\section*{Tracer diffusion in a nearly full square adlayer}

In a nearly full adlayer a labelled atom can move when a vacancy stands beside it. After the move the vacancy lies directly behind the atom, so the next move is biased backwards. The derivation below counts this bias and gives the tracer diffusion coefficient to first order in the vacancy fraction $1-\theta$, where $\theta$ is the fraction of occupied sites.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The adsorption sites form a square lattice with spacing $a$. Each site holds at most one atom.
\item An atom attempts to hop at the total rate $\Gamma$, which is $\Gamma/4$ towards each of its four nearest neighbours. The attempt succeeds if the target site is empty and fails if it is occupied. Hops are memoryless.
\item Apart from site exclusion the atoms do not interact, so $\Gamma$ does not depend on the surroundings. Adsorption, desorption and motion into other layers are absent.
\item One atom, the tracer, carries a label. The label leaves its hop rate unchanged.
\item To first order in $1-\theta$, the contributions of different vacancies to the tracer coefficient add. The first-order coefficient then follows from one vacancy in a periodic cell whose size tends to infinity.
\end{enumerate}

The tracer coefficient $D$ is defined by the long-time mean-square displacement in the plane, $\langle R^2\rangle/(4t)\to D$. The lattice looks the same along $x$ and $y$, so equivalently $\langle X^2\rangle/(2t)\to D$, where $X$ is the displacement along $x$. Displacements are followed across the cell boundaries and are not folded back into the cell.

An isolated atom makes independent hops at the rate $\Gamma$, each with squared length $a^2$. Its coefficient is therefore $\Gamma a^2/4$.

\subsection*{Step 1: the vacancy as seen from the tracer}

Take a periodic cell of $L\times L$ sites with $L\ge 5$, and write $N=L^2$. It holds one vacancy, the tracer and $N-2$ other atoms. Let $\mathbf r$ be the position of the vacancy relative to the tracer, in units of $a$. It takes the $N-1$ values other than $\mathbf 0$. The unit steps along the axes are $\hat x$ and $\hat y$.

The vacancy changes places with each of its four neighbours at the rate $\Gamma/4$. There are two kinds of event:
\begin{itemize}
\item If the neighbour is an unlabelled atom, $\mathbf r$ changes by one lattice step and the tracer stays where it is.
\item If the neighbour is the tracer, the vacancy stands at $\mathbf r=\mathbf e$, with $\mathbf e$ one of $\pm\hat x,\pm\hat y$. The tracer moves by $a\mathbf e$, and the vacancy is then at $\mathbf r=-\mathbf e$.
\end{itemize}

Every transition between two values of $\mathbf r$ has the same rate as its reverse. The stationary distribution is therefore uniform, with probability $1/(N-1)$ for each value. Four values of $\mathbf r$ allow a tracer hop, each at the rate $\Gamma/4$, so the mean tracer hop rate is
\begin{equation}
\nu=4\cdot\frac{1}{N-1}\cdot\frac{\Gamma}{4}=\frac{\Gamma}{N-1}.
\label{eq:nu}
\end{equation}
If successive hop directions were independent, the coefficient would be $\nu a^2/4$. The correlation factor $f_L$ is defined as the ratio of the true coefficient $D_N$ of this cell to that value:
\begin{equation}
D_N=\frac{\nu a^2}{4}\,f_L .
\label{eq:deff}
\end{equation}

\subsection*{Step 2: a function that records the pending displacement}

Knowing where the vacancy is, one can predict a mean future displacement of the tracer. To find it, look for a function $\phi(\mathbf r)$ such that the sum
\begin{equation}
M=\frac{X}{a}+\phi(\mathbf r)
\label{eq:M}
\end{equation}
has zero mean rate of change in every configuration. The mean of $M$ is then constant in time.

Choose $\phi$ odd under $x\to-x$ and even under $y\to-y$. Then $\phi(-\mathbf r)=-\phi(\mathbf r)$, and $\phi$ vanishes at $\pm\hat y$. Write $p=\phi(\hat x)$, so that $\phi(-\hat x)=-p$. For convenience also set $\phi(\mathbf 0)=0$, although the vacancy never occupies that point. Define the lattice Laplacian by
\begin{equation}
(\Delta\phi)(\mathbf r)=\sum_{\mathbf e}\left[\phi(\mathbf r+\mathbf e)-\phi(\mathbf r)\right],
\label{eq:lap}
\end{equation}
where $\mathbf e$ runs over the four unit steps.

Consider first $\mathbf r=\hat x$. Three exchanges involve unlabelled atoms. The fourth moves the tracer by $+a$ and takes $\phi$ from $p$ to $-p$. The condition of zero mean change, divided by $\Gamma/4$, is
\begin{equation}
[\phi(2\hat x)-p]+[\phi(\hat x+\hat y)-p]+[\phi(\hat x-\hat y)-p]+1-2p=0 .
\label{eq:drift}
\end{equation}
The Laplacian at $\hat x$ contains the same three brackets and the term $\phi(\mathbf 0)-p=-p$. Hence
\begin{equation}
(\Delta\phi)(\hat x)=-(1-2p)-p=-(1-p).
\label{eq:source}
\end{equation}
By oddness, $(\Delta\phi)(-\hat x)=1-p$.

At $\mathbf r=\pm\hat y$ an exchange with the tracer leaves $X$ unchanged and takes $\phi$ from zero to zero. This equals the change $\phi(\mathbf 0)-\phi(\pm\hat y)=0$ in the Laplacian, so $\Delta\phi=0$ there. At all other allowed positions the condition is $\Delta\phi=0$ directly. At the origin $\Delta\phi=0$ follows from oddness. Together,
\begin{equation}
-(\Delta\phi)(\mathbf r)=(1-p)\left[\delta_{\mathbf r,\hat x}-\delta_{\mathbf r,-\hat x}\right].
\label{eq:poisson}
\end{equation}
This is a discrete Poisson equation with one source and one equal sink. The total source is zero, as a periodic cell requires.

\subsection*{Step 3: solution in the periodic cell}

Let $G$ solve $-\Delta G=\delta_{\mathbf r,\mathbf 0}-1/N$. A plane wave $e^{i\mathbf k\cdot\mathbf r}$ is an eigenfunction of $-\Delta$ with eigenvalue
\begin{equation}
\omega_{\mathbf k}=4-2\cos k_x-2\cos k_y ,
\label{eq:omega}
\end{equation}
where $k_x$ and $k_y$ are integer multiples of $2\pi/L$. Expanding the source in plane waves gives
\begin{equation}
G(\mathbf r)=\frac1N\sum_{\mathbf k\ne\mathbf 0}\frac{\cos(\mathbf k\cdot\mathbf r)}{\omega_{\mathbf k}} .
\label{eq:G}
\end{equation}
The constants $1/N$ cancel between source and sink, so Eq.~\eqref{eq:poisson} is solved by
\begin{equation}
\phi(\mathbf r)=(1-p)\left[G(\mathbf r-\hat x)-G(\mathbf r+\hat x)\right].
\label{eq:phi}
\end{equation}
Since $G$ is even in each coordinate, this $\phi$ has the symmetries that were chosen. Setting $\mathbf r=\hat x$ determines $p$:
\begin{equation}
p=(1-p)\,g_L,\qquad p=\frac{g_L}{1+g_L},
\label{eq:p}
\end{equation}
with
\begin{equation}
g_L=G(\mathbf 0)-G(2\hat x)=\frac1N\sum_{\mathbf k\ne\mathbf 0}\frac{1-\cos 2k_x}{4-2\cos k_x-2\cos k_y}.
\label{eq:gL}
\end{equation}

\subsection*{Step 4: return hops and the correlation factor}

Suppose that the tracer has just hopped by $+a$ along $x$. The vacancy is then at $-\hat x$, and $\phi=-p$. Because the mean of $M$ is constant, the mean further displacement during a time $s$ is
\begin{equation}
\langle X(s)-X(0)\rangle=-a\,[\,p+m(s)\,],
\label{eq:back}
\end{equation}
where $m(s)$ is the mean of $\phi$ at time $s$ for a vacancy that starts at $-\hat x$. The motion of $\mathbf r$ is a connected Markov process with finitely many states, so its distribution relaxes exponentially to the uniform one. The uniform average of $\phi$ is zero by oddness. Thus $m(s)\to0$, and its time integral is finite. Each hop of length $a$ is followed, on average, by a net backward displacement $pa$.

Now start from the stationary distribution and write $X(t)$ as the sum of its hops. Its square contains the square of every hop, plus twice the product of every hop with all later ones. Hops along $\pm x$ occur at the combined rate $\nu/2$. Hops by $-a$ give the same products as hops by $+a$, by reflection. With Eq.~\eqref{eq:back},
\begin{equation}
\langle X(t)^2\rangle=\frac{\nu a^2}{2}\,t-2\cdot\frac{\nu a^2}{2}\int_0^t[\,p+m(s)\,]\,ds .
\label{eq:msd}
\end{equation}
Divide by $2t$ and let $t\to\infty$. The integral of $m$ stays finite and drops out:
\begin{equation}
D_N=\frac{\nu a^2}{4}(1-2p).
\label{eq:DN1}
\end{equation}
Comparison with Eq.~\eqref{eq:deff}, together with Eqs.~\eqref{eq:nu} and \eqref{eq:p}, gives
\begin{equation}
D_N=\frac{\Gamma a^2}{4(N-1)}\,f_L,\qquad f_L=1-2p=\frac{1-g_L}{1+g_L}.
\label{eq:DN}
\end{equation}
This holds for one vacancy in a cell of any size $L\ge5$. The factor 2 in $1-2p$ comes from the cross terms of the square, in which each pair of hops appears twice.

\subsection*{Step 5: the limit of a large cell}

The summand in Eq.~\eqref{eq:gL} is bounded. Its numerator is $2(1-\cos k_x)(1+\cos k_x)\le4(1-\cos k_x)$, and its denominator is at least $2(1-\cos k_x)$, so the ratio does not exceed 2. It is continuous except at $\mathbf k=\mathbf 0$. The sum therefore converges to the integral
\begin{equation}
g=\int_{-\pi}^{\pi}\!\frac{dk_x}{2\pi}\int_{-\pi}^{\pi}\!\frac{dk_y}{2\pi}\,
\frac{2\sin^2k_x}{4-2\cos k_x-2\cos k_y}.
\label{eq:gint}
\end{equation}

Do the $k_y$ integral first. Let $A=4-2\cos k_x$, which exceeds 2 for $k_x\ne0$. With $\tau=\tan(k_y/2)$,
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{dk_y}{A-2\cos k_y}
=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2\,d\tau}{(A-2)+(A+2)\tau^2}
=\frac1{\sqrt{A^2-4}} .
\label{eq:inner}
\end{equation}
Next write $s=\sin(k_x/2)$ for $0<k_x<\pi$. Then $A=2+4s^2$, which gives
\begin{equation}
A^2-4=16s^2(1+s^2),\qquad 2\sin^2k_x=8s^2(1-s^2).
\label{eq:trig}
\end{equation}
The integrand is even in $k_x$, so
\begin{equation}
g=\frac1\pi\int_0^\pi\frac{2s(1-s^2)}{\sqrt{1+s^2}}\,dk_x .
\label{eq:gs}
\end{equation}
Substitute $u=\cos(k_x/2)$. Then $s\,dk_x=-2\,du$ and $s^2=1-u^2$, and the limits become 1 and 0:
\begin{equation}
g=\frac4\pi\int_0^1\frac{u^2}{\sqrt{2-u^2}}\,du .
\label{eq:gu}
\end{equation}
Finally set $u=\sqrt2\sin\beta$, with $\beta$ running from 0 to $\pi/4$:
\begin{equation}
g=\frac4\pi\int_0^{\pi/4}2\sin^2\beta\,d\beta
=\frac4\pi\left(\frac\pi4-\frac12\right)=1-\frac2\pi .
\label{eq:g}
\end{equation}
The correlation factor of the large cell is therefore
\begin{equation}
f=\frac{1-g}{1+g}=\frac{2/\pi}{2-2/\pi}=\frac1{\pi-1}.
\label{eq:f}
\end{equation}
Its value is 0.467. The corresponding mean backward displacement after a hop is $p=g/(1+g)$, or 0.267 lattice spacings.

\subsection*{Step 6: the nearly full layer}

For one vacancy per cell, Eq.~\eqref{eq:DN} gives $N D_N\to\Gamma a^2f/4$ as $N\to\infty$. With $n$ vacancies in $N$ sites, the vacancy fraction is $1-\theta=n/N$. By premise 5 their contributions add to first order, so the coefficient is $nD_N=(1-\theta)\,N D_N$ to this order. Hence
\begin{equation}
D\simeq\frac{\Gamma a^2}{4}\,\frac{1-\theta}{\pi-1}\qquad(\theta\to1),
\label{eq:result}
\end{equation}
where the sign $\simeq$ means that the ratio of the two sides tends to 1.

The three factors have separate meanings. The first, $\Gamma a^2/4$, is the coefficient of an isolated atom. The second, $1-\theta$, is the probability that a chosen target site is empty, to first order. The third, $1/(\pi-1)$, accounts for return hops. It is independent of $\Gamma$ and $a$, so a change of temperature that acts through $\Gamma$ alone leaves it unchanged.

The plot below shows the tracer coefficient in units of $\Gamma a^2/4$ against the coverage, from Eq.~\eqref{eq:result} and for independent hop directions. The points are $D_N$ from Eq.~\eqref{eq:DN} for one vacancy in periodic cells with $L=5$, 6, 7 and 10, placed at $\theta=1-1/L^2$. They lie somewhat above the first-order line and approach it as the layer fills, well below the line for independent hop directions.

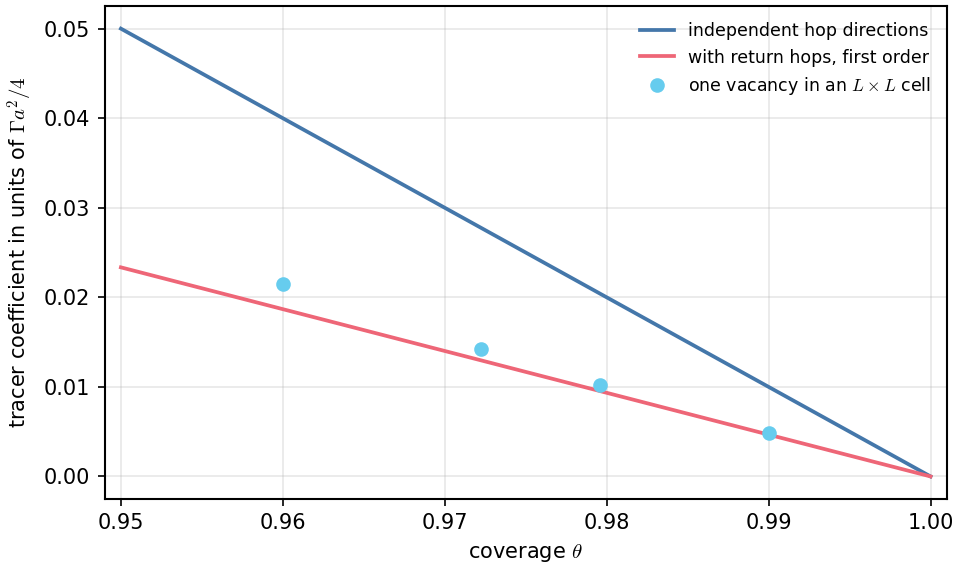

\subsection*{Illustration: a model of nearly saturated H on Ni(100)}

Represent the hydrogen layer by one square net of sites that obeys the premises above. The site spacing is assumed to be $a=$ 0.25 nm, and the total attempt rate is assumed to be $\Gamma=$ 10⁹ s$^{-1}$. The coverage is set to $\theta=$ 0.99. The results belong to this model.

The isolated-atom coefficient is
\[
\frac{\Gamma a^2}{4}=\text{1.56 \times 10^{-7} cm}^2\,\text{s}^{-1}.
\]
Multiplication by $1-\theta$ gives 1.56 × 10⁻⁹ cm$^2$ s$^{-1}$, the value for independent hop directions. Equation~\eqref{eq:result} includes the return hops and gives
\[
D=\text{7.30 \times 10^{-10} cm}^2\,\text{s}^{-1}.
\]

The time after which the root-mean-square displacement in the plane reaches $\ell=$ 100 nm is $\ell^2/(4D)=$ 34.3 ms. With independent hop directions it would be 16 ms. Return hops lengthen the time by the factor $\pi-1$, which is 2.14.

The same vacancy fraction is realised by one vacancy in a periodic cell with $L=10$. For that cell the sum in Eq.~\eqref{eq:gL} gives $f_{10}=$ 0.478, and Eq.~\eqref{eq:DN} gives $D_N=$ 7.54 × 10⁻¹⁰ cm$^2$ s$^{-1}$. This lies 3.4 percent above the first-order result for $D$.